\section*{Blur caused by finite cluster size}

\textbf{Problem.} A model metal-oxide resist consists of identical spherical clusters of radius $R$, each of which responds to the activation averaged over its volume. Find the factor by which this averaging multiplies a sinusoidal image of wave number $k$. Find the Gaussian blur that matches it at small $kR$, and bound the difference between the two. Combine the result with a Gaussian electron blur, find the effect on the width of a printed line, and evaluate the results for an assumed electron blur of 2 nm.

\subsection*{Premises and conventions}

\textbf{P1 (image).} The resist is treated as a homogeneous medium that fills all space. The mean number of photons absorbed per unit volume at the point $\mathbf r=(x,y,z)$ is
\begin{equation}
I(\mathbf r)=I_0\,[1+m\cos kx],\qquad k=\frac{2\pi}{p}.
\label{eq:image}
\end{equation}
Here $p$ is the pitch, $I_0$ is proportional to the dose, and $0<m\le 1$. All densities below are mean values, treated as continuous functions of position.

\textbf{P2 (electron blur).} Each absorbed photon produces on average $\eta$ activation events, with $\eta$ independent of position and dose. The electrons that carry the energy displace these events from the point of absorption by a vector $\boldsymbol\rho$ with the probability density
\begin{equation}
K_e(\boldsymbol\rho)=\frac{1}{(2\pi\sigma_e^2)^{3/2}}\exp\left(-\frac{\rho^2}{2\sigma_e^2}\right),
\qquad \rho=|\boldsymbol\rho| .
\label{eq:Ke}
\end{equation}
The contributions of different photons add, so the activation density is
\begin{equation}
a(\mathbf r)=\eta\int K_e(\boldsymbol\rho)\,I(\mathbf r-\boldsymbol\rho)\,d^3\rho .
\label{eq:a}
\end{equation}

\textbf{P3 (cluster).} A cluster is a sphere of radius $R$ and volume $V=4\pi R^3/3$, whose centre may lie at any point. It responds as a unit to the activation density averaged over its volume with uniform weight. This average is assigned to the position $\mathbf r$ of the centre:
\begin{equation}
A(\mathbf r)=\frac1V\int_{\rho\le R}a(\mathbf r+\boldsymbol\rho)\,d^3\rho .
\label{eq:A}
\end{equation}

\textbf{P4 (threshold).} A cluster becomes insoluble when $A$ reaches a fixed value $A_{\mathrm{th}}$. A printed line is a region of centre positions in which $A\ge A_{\mathrm{th}}$. This premise enters in Step 8.

\textbf{Conventions.} The wave number $k$ is an angular wave number, in radians per unit length. The \emph{modulation} of a profile $f_0[1+\mu\cos kx]$ is the signed coefficient $\mu$, so that a negative modulation means that maxima and minima have changed places. A \emph{blur length} is the standard deviation of the displacement along one Cartesian axis; $\sigma_e$ in \eqref{eq:Ke} is such a length. The dimensionless size of the cluster is
\begin{equation}
q=kR=\frac{2\pi R}{p}.
\label{eq:q}
\end{equation}

\subsection*{Step 1. A symmetric average multiplies the modulation by a number}

Define the cluster kernel by
\begin{equation}
K_c(\boldsymbol\rho)=
\begin{cases}
1/V, & \rho\le R,\\
0, & \rho>R .
\end{cases}
\label{eq:Kc}
\end{equation}
Both $K_e$ and $K_c$ are non-negative, spherically symmetric and of unit integral. Since they are unchanged by $\boldsymbol\rho\to-\boldsymbol\rho$, the sign of $\boldsymbol\rho$ in the argument of $I$ in \eqref{eq:a} may be reversed. Apart from the constant $\eta$, equations \eqref{eq:a} and \eqref{eq:A} are therefore two cases of one operation,
\begin{equation}
\bar f(\mathbf r)=\int K(\boldsymbol\rho)\,f(\mathbf r+\boldsymbol\rho)\,d^3\rho .
\label{eq:avg}
\end{equation}

Let $f$ be independent of $y$ and $z$, and write $\boldsymbol\rho=(s,\rho_y,\rho_z)$. The integrations over $\rho_y$ and $\rho_z$ then act on the kernel and leave $f$ untouched, which gives
\begin{equation}
\bar f(x)=\int_{-\infty}^{\infty}L(s)\,f(x+s)\,ds,
\qquad
L(s)=\iint K(s,\rho_y,\rho_z)\,d\rho_y\,d\rho_z .
\label{eq:lsf}
\end{equation}
The function $L$ is the line-spread function. It inherits three properties from $K$: it is non-negative, it is even, and its integral is 1.

Now insert $f=f_0[1+\mu\cos kx]$ and use the addition theorem
\begin{equation}
\cos k(x+s)=\cos kx\,\cos ks-\sin kx\,\sin ks .
\end{equation}
The constant term of $f$ is reproduced because $L$ has unit integral. The term in $\sin ks$ integrates to zero because it is odd in $s$ while $L$ is even. What remains is
\begin{equation}
\bar f(x)=f_0\,[1+\mu\,T(k)\cos kx],
\qquad
T(k)=\int_{-\infty}^{\infty}L(s)\cos ks\,ds .
\label{eq:T}
\end{equation}
The averaged profile is a sinusoid with the same mean and the same pitch, and its modulation has been multiplied by the real number $T(k)$, the transfer function of the kernel.

\subsection*{Step 2. Transfer function of a Gaussian blur}

A Gaussian kernel of the form \eqref{eq:Ke} with blur length $\sigma$ is a product of three normalised one-dimensional Gaussians. The two transverse factors integrate to 1, so
\begin{equation}
L_\sigma(s)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left(-\frac{s^2}{2\sigma^2}\right),
\qquad
s\,L_\sigma(s)=-\sigma^2\,\frac{dL_\sigma}{ds}.
\label{eq:Lg}
\end{equation}
Differentiate $T$ in \eqref{eq:T} with respect to $k$ under the integral sign, which is allowed because $|s|L_\sigma$ is integrable. Then use the second relation in \eqref{eq:Lg} and integrate by parts; the boundary terms vanish because $L_\sigma\to0$ at infinity:
\begin{equation}
\frac{dT_\sigma}{dk}
=-\int_{-\infty}^{\infty}s\,L_\sigma\sin ks\,ds
=\sigma^2\int_{-\infty}^{\infty}\frac{dL_\sigma}{ds}\sin ks\,ds
=-k\sigma^2\,T_\sigma .
\end{equation}
Normalisation gives $T_\sigma(0)=1$. The solution of this first-order equation with that initial value is
\begin{equation}
T_\sigma(k)=\exp\left(-\tfrac12k^2\sigma^2\right).
\label{eq:Tg}
\end{equation}
It is positive at every wave number.

\subsection*{Step 3. Transfer function of the sphere}

A plane at distance $s$ from the centre, with $|s|\le R$, cuts the sphere in a disc of area $\pi(R^2-s^2)$. The kernel \eqref{eq:Kc} equals $1/V$ on this disc and vanishes outside it. By \eqref{eq:lsf} the line-spread function is the parabola
\begin{equation}
L_c(s)=\frac{\pi(R^2-s^2)}{V}=\frac{3\,(R^2-s^2)}{4R^3},
\qquad |s|\le R,
\label{eq:Lc}
\end{equation}
and is zero for $|s|>R$. Insert it in \eqref{eq:T} and substitute $s=Ru$. The wave number and the radius then occur in the combination $q=kR$, and we call the resulting function $F(q)$:
\begin{equation}
F(q)=\frac34\int_{-1}^{1}(1-u^2)\cos qu\,du
=\frac32\int_0^1(1-u^2)\cos qu\,du .
\label{eq:Fint}
\end{equation}
The second form uses the evenness of the integrand.

For $q>0$, integrate by parts. The boundary term vanishes at $u=1$ through the factor $1-u^2$ and at $u=0$ through the sine:
\begin{equation}
F(q)=\frac32\left[(1-u^2)\,\frac{\sin qu}{q}\right]_0^1+\frac3q\int_0^1u\sin qu\,du
=\frac3q\int_0^1u\sin qu\,du .
\label{eq:parts1}
\end{equation}
A second integration by parts gives
\begin{equation}
\int_0^1u\sin qu\,du
=\left[-\frac{u\cos qu}{q}\right]_0^1+\frac1q\int_0^1\cos qu\,du
=\frac{\sin q-q\cos q}{q^2}.
\label{eq:parts2}
\end{equation}
Combining \eqref{eq:parts1} and \eqref{eq:parts2}, the cluster multiplies the modulation of a sinusoidal image by
\begin{equation}
\boxed{\,F(kR)=\frac{3\,[\sin kR-kR\cos kR]}{(kR)^3}\,}
\label{eq:F}
\end{equation}
and leaves its mean unchanged. At $q=0$ the integral \eqref{eq:Fint} gives $F(0)=1$, which is also the limit of \eqref{eq:F}, since the integral is continuous in $q$.

\emph{Check by spherical shells.} On a shell of radius $\rho$ the displacement along $x$ is $s=\rho\cos\theta$, and $\cos\theta$ is uniformly distributed between $-1$ and $1$. The mean of $\cos ks$ over the shell is thus $\sin(k\rho)/(k\rho)$. The shell of thickness $d\rho$ holds the fraction $3\rho^2d\rho/R^3$ of the volume, so
\begin{equation}
F=\frac{3}{R^3}\int_0^R\rho^2\,\frac{\sin k\rho}{k\rho}\,d\rho
=\frac3q\int_0^1u\sin qu\,du ,
\end{equation}
where $\rho=Ru$. This is \eqref{eq:parts1} again.

\subsection*{Step 4. Magnitude, sign and first zero}

By \eqref{eq:Fint}, $F$ is an average of $\cos qu$ with a non-negative weight of unit integral. For $q>0$ the magnitude of the cosine is less than 1 except at isolated points, so $|F(q)|<1$. A cluster of finite radius therefore reduces the magnitude of the modulation at every finite pitch.

The sign of $F$ is the sign of the numerator
\begin{equation}
N(q)=\sin q-q\cos q,\qquad \frac{dN}{dq}=q\sin q .
\end{equation}
On the interval from $0$ to $\pi$ the derivative is positive, and $N$ rises from $0$ to $\pi$. Between $\pi$ and $2\pi$ it is negative, and $N$ falls from $\pi$ to $-2\pi$. Between $2\pi$ and $3\pi$ it is positive again, and $N$ rises to $3\pi$. Hence $F$ has one zero $q_1$ between $\pi$ and $2\pi$, one zero $q_2$ between $2\pi$ and $3\pi$, and no other positive zero below $3\pi$. Solving $N=0$, that is $\tan q=q$, gives
\begin{equation}
q_1=4.493,\qquad q_2=7.725.
\label{eq:zeros}
\end{equation}
For $0\le q<q_1$ the factor $F$ is positive. At the pitch
\begin{equation}
p_1=\frac{2\pi R}{q_1}=1.398\,R
\end{equation}
it vanishes, and every cluster receives the same average activation wherever its centre lies. For $q_1<q<q_2$ it is negative, so clusters centred on the minima of the image receive more activation than clusters centred on the maxima. Because the Gaussian transfer function \eqref{eq:Tg} is positive, no Gaussian blur reproduces $F$ at all wave numbers.

\subsection*{Step 5. The equivalent Gaussian at small $kR$}

Write $\langle\,\cdot\,\rangle$ for an average with the weight $L_c$. The odd moments of $s$ vanish by symmetry. The even moments follow from \eqref{eq:Lc} with $s=Ru$:
\begin{equation}
\langle s^{2n}\rangle
=\frac32R^{2n}\int_0^1(u^{2n}-u^{2n+2})\,du
=\frac{3R^{2n}}{(2n+1)(2n+3)} .
\label{eq:mom}
\end{equation}
For $n=1,2,3$ these are
\begin{equation}
\langle s^2\rangle=\frac{R^2}{5},\qquad
\langle s^4\rangle=\frac{3R^4}{35},\qquad
\langle s^6\rangle=\frac{R^6}{21}.
\label{eq:mom3}
\end{equation}
The power series of $\cos ks$ converges uniformly on $|s|\le R$, so it may be averaged term by term:
\begin{equation}
F(q)=\sum_{n=0}^{\infty}\frac{(-1)^nk^{2n}\langle s^{2n}\rangle}{(2n)!}
=1-\frac{q^2}{10}+\frac{q^4}{280}-\frac{q^6}{21\cdot6!}+\cdots .
\label{eq:Fser}
\end{equation}
The Gaussian transfer function \eqref{eq:Tg} has the expansion
\begin{equation}
T_\sigma(k)=1-\frac{k^2\sigma^2}{2}+\frac{k^4\sigma^4}{8}-\cdots .
\end{equation}
The constant terms agree for any $\sigma$. The terms in $k^2$ agree when $\sigma^2/2=R^2/10$, which fixes the blur length of the cluster:
\begin{equation}
\boxed{\,\sigma_c=\frac{R}{\sqrt5}\,}
\label{eq:sigc}
\end{equation}
By \eqref{eq:mom3} this is the standard deviation of the parabola \eqref{eq:Lc}. Matching the transfer functions at small $k$ is thus the same as matching the variances of the two line-spread functions.

The same length follows from the mean square distance of the points of the sphere from its centre,
\begin{equation}
\frac{3}{R^3}\int_0^R\rho^4\,d\rho=\frac{3R^2}{5}=3\sigma_c^2 .
\end{equation}
By symmetry each of the three Cartesian axes carries one third of this amount, namely $R^2/5$.

With \eqref{eq:sigc}, the transfer function of the equivalent Gaussian is
\begin{equation}
G(q)=\exp\left(-\frac{q^2}{10}\right)
=1-\frac{q^2}{10}+\frac{q^4}{200}-\frac{q^6}{6000}+\cdots .
\label{eq:G}
\end{equation}
Subtract \eqref{eq:Fser} and use $1/200-1/280=1/700$:
\begin{equation}
G(q)-F(q)=\frac{q^4}{700}+O(q^6).
\label{eq:lead}
\end{equation}
The sphere and the Gaussian of standard deviation $R/\sqrt5$ agree through second order in $kR$ and first differ at fourth order.

The transfer function of the sphere dips below zero between $q_1=4.493$ and $q_2=7.725$, where the image is reversed, while that of the equivalent Gaussian stays positive. The figure shows both, $F$ from \eqref{eq:F} and $G$ from \eqref{eq:G}, against $q=kR$, their only argument. The curves can hardly be told apart for $q\le1$ and then separate, with $F$ falling faster towards its first zero.

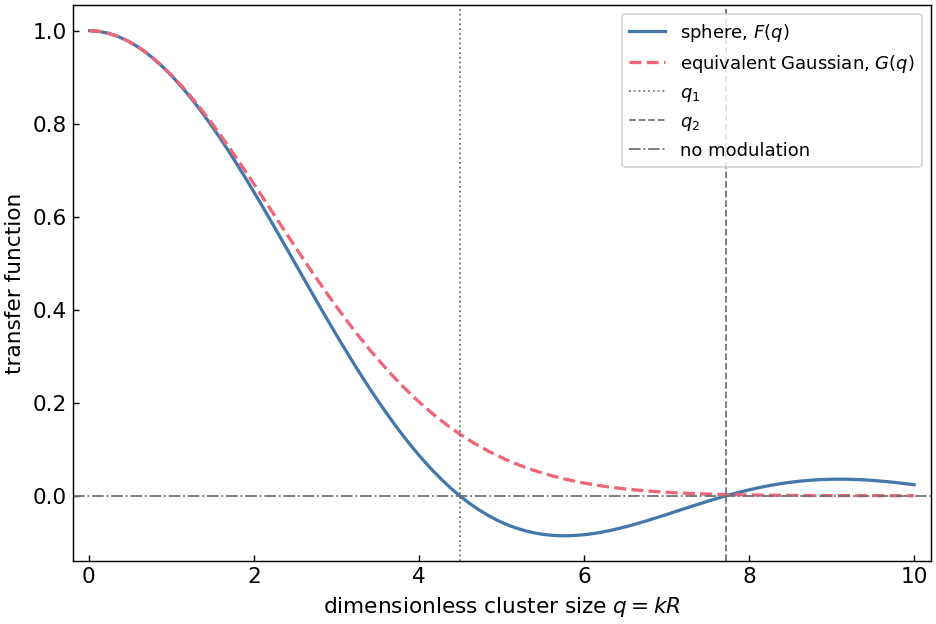

\subsection*{Step 6. A bound on the difference}

Taylor's theorem with the Lagrange remainder turns \eqref{eq:lead} into an inequality. For real $t$, the remainder of $\cos t$ after the term in $t^2$ is $(t^4/24)\cos\xi$, and the remainder after the term in $t^4$ is $-(t^6/720)\cos\xi'$, where $\xi$ and $\xi'$ lie between $0$ and $t$. Since a cosine does not exceed 1,
\begin{equation}
1-\frac{t^2}{2}+\frac{t^4}{24}-\frac{t^6}{720}\le\cos t\le1-\frac{t^2}{2}+\frac{t^4}{24}.
\end{equation}
Put $t=ks$ and average with $L_c$. The weight is non-negative, so the inequalities are preserved, and \eqref{eq:mom3} gives
\begin{equation}
1-\frac{q^2}{10}+\frac{q^4}{280}-\frac{q^6}{21\cdot6!}\le F(q)\le1-\frac{q^2}{10}+\frac{q^4}{280}.
\label{eq:Fb}
\end{equation}
For $v\ge0$, the remainders of $e^{-v}$ after the linear and the quadratic term are $(v^2/2)e^{-\xi}$ and $-(v^3/6)e^{-\xi'}$, now with $\xi$ and $\xi'$ between $0$ and $v$. Both exponentials are at most 1. With $v=q^2/10$ this yields
\begin{equation}
1-\frac{q^2}{10}+\frac{q^4}{200}-\frac{q^6}{6000}\le G(q)\le1-\frac{q^2}{10}+\frac{q^4}{200}.
\label{eq:Gb}
\end{equation}
Subtract the upper bound on $F$ from the lower bound on $G$, and the lower bound on $F$ from the upper bound on $G$. For every $q\ge0$,
\begin{equation}
\frac{q^4}{700}-\frac{q^6}{6000}\le G(q)-F(q)\le\frac{q^4}{700}+\frac{q^6}{21\cdot6!}.
\label{eq:bound}
\end{equation}
The left side is positive for $0<q^2<60/7$, so in that range the equivalent Gaussian overestimates the transmitted modulation. The right side increases with $q$. For $q\le1$, that is for pitches $p\ge2\pi R$, the difference therefore lies between zero and $1/700+1/(21\cdot6!)\approx 0.0015$.

\subsection*{Step 7. Cluster blur combined with electron blur}

Apply \eqref{eq:T} and \eqref{eq:Tg} to the image \eqref{eq:image}. The activation density \eqref{eq:a} becomes
\begin{equation}
a(x)=\eta I_0\,[1+m\,T_e\cos kx],
\qquad T_e=\exp\left(-\tfrac12k^2\sigma_e^2\right).
\label{eq:Te}
\end{equation}
This is again a sinusoid of wave number $k$, so Step 1 applies a second time, now with the cluster kernel. The average \eqref{eq:A} is
\begin{equation}
A(x)=\eta I_0\,[1+m\,H\cos kx],
\label{eq:Ax}
\end{equation}
with the combined transfer function
\begin{equation}
\boxed{\,H=\exp\left(-\tfrac12k^2\sigma_e^2\right)\,\frac{3\,[\sin kR-kR\cos kR]}{(kR)^3}\,}
\label{eq:H}
\end{equation}
Since $T_e>0$, the zeros and the sign of $H$ are those of $F$.

Replacing $F$ by $G$ gives a product of two Gaussians, whose exponents add:
\begin{equation}
H_G=T_e\,G=\exp\left(-\tfrac12k^2\sigma_{\mathrm{tot}}^2\right),
\qquad
\sigma_{\mathrm{tot}}=\sqrt{\sigma_e^2+\frac{R^2}{5}} .
\label{eq:HG}
\end{equation}
The length $\sigma_{\mathrm{tot}}$ is also the standard deviation of the combined line-spread function, whatever the size of $R$. The two averages in succession sample the image at the displacement $s+s'$ with the weight $L_c(s)L_{\sigma_e}(s')$. The cross term $2ss'$ averages to zero because each factor is even, and so
\begin{equation}
\iint(s+s')^2\,L_c(s)\,L_{\sigma_e}(s')\,ds\,ds'=\frac{R^2}{5}+\sigma_e^2 .
\end{equation}
The cluster and the electrons contribute equally to this variance when $R=\sqrt5\,\sigma_e$; for smaller clusters the electrons contribute more.

The error of the Gaussian form \eqref{eq:HG} is
\begin{equation}
H_G-H=T_e\,(G-F).
\label{eq:Herr}
\end{equation}
Because $0<T_e\le1$, its magnitude does not exceed that of $G-F$, which is bounded by \eqref{eq:bound}. Small $kR$ is thus sufficient for the use of \eqref{eq:HG}, with no restriction on $k\sigma_e$.

\subsection*{Step 8. Effect on the width of a printed line}

Take $q<q_1$, so that $H>0$, and consider the line centred on $x=0$. By P4 and \eqref{eq:Ax} its edges lie at $x=\pm x_e$, where
\begin{equation}
\cos kx_e=\frac{1}{mH}\left(\frac{A_{\mathrm{th}}}{\eta I_0}-1\right),
\qquad 0<kx_e<\pi ,
\label{eq:edge}
\end{equation}
provided that the right side lies between $-1$ and $1$. Choose the nominal dose so that $\eta I_0=A_{\mathrm{th}}$. Then $kx_e=\pi/2$, and the width $W=2x_e$ equals $p/2$ for any blur.

Differentiate \eqref{eq:edge} with respect to $\ln I_0$ at fixed $m$, $H$ and $A_{\mathrm{th}}$:
\begin{equation}
-k\sin kx_e\,\frac{dx_e}{d\ln I_0}=-\frac{1}{mH}\,\frac{A_{\mathrm{th}}}{\eta I_0}.
\end{equation}
At the nominal dose both $\sin kx_e$ and $A_{\mathrm{th}}/(\eta I_0)$ equal 1. The sensitivity of the width to a relative change of dose is therefore
\begin{equation}
S=\frac{dW}{d\ln I_0}=\frac{2}{kmH}=\frac{p}{\pi m\,T_e\,F}.
\label{eq:S}
\end{equation}
For point-like clusters $F=1$, and the sensitivity is $S_0=p/(\pi mT_e)$. The finite radius multiplies it by $S/S_0=1/F$, a factor greater than 1 that is independent of the electron blur.

\subsection*{Range of validity}

The factor \eqref{eq:F} holds at every $kR$ for a sinusoidal activation density in an unbounded medium, averaged with uniform weight over spheres of one radius (P1, P3). The product \eqref{eq:H} requires in addition the linear, position-independent Gaussian electron blur of P2. The Gaussian forms \eqref{eq:G} and \eqref{eq:HG} hold through second order in $kR$, with the errors given by \eqref{eq:bound} and \eqref{eq:Herr}. The sensitivity \eqref{eq:S} requires P4, the nominal dose and $kR<q_1$.

\subsection*{Step 9. Numerical illustration}

Take a model resist with the assumed electron blur $\sigma_e=2$ nm and an assumed cluster radius $R=1.5$ nm. It is exposed to an image of pitch $p=16$ nm and modulation $m=0.8$. The results are those of this model.

The wave number and the dimensionless size \eqref{eq:q} are
\begin{equation}
k=0.3927\ \mathrm{nm}^{-1},\qquad q=0.5890.
\end{equation}
Thus $q<1$: the image lies below the first zero \eqref{eq:zeros} and within the range in which the Gaussian overestimates the modulation. Equations \eqref{eq:F} and \eqref{eq:G} give
\begin{equation}
F=0.965729,\qquad G=0.965897.
\end{equation}
The difference $G-F=0.000168$ lies between the bounds 0.000165 and 0.000175 of \eqref{eq:bound}.

The blur lengths \eqref{eq:sigc} and \eqref{eq:HG} are
\begin{equation}
\sigma_c=0.671\ \mathrm{nm},\qquad
\sigma_{\mathrm{tot}}=2.11\ \mathrm{nm}.
\end{equation}
The cluster raises the blur length by 5.5\,\% above that of the electrons. Its radius is below the value $\sqrt5\,\sigma_e=4.47$ nm at which the two contributions would be equal.

The electron factor \eqref{eq:Te}, the combined factor \eqref{eq:H} and its Gaussian form \eqref{eq:HG} are
\begin{equation}
T_e=0.73460,\qquad H=0.70943,\qquad H_G=0.70955.
\end{equation}
The single Gaussian of width $\sigma_{\mathrm{tot}}$ overestimates $H$ by 0.017\,\% of its value. The electron blur lowers the modulation from 0.8 to $mT_e=0.588$, and the averaging over the cluster lowers it further to $mH=0.568$.

By \eqref{eq:S}, the dose sensitivity of the line of nominal width 8.0 nm is $S_0=8.67$ nm for point-like clusters and $S=8.97$ nm for clusters of radius 1.5 nm. The finite cluster size makes the line width 3.5\,\% more sensitive to dose.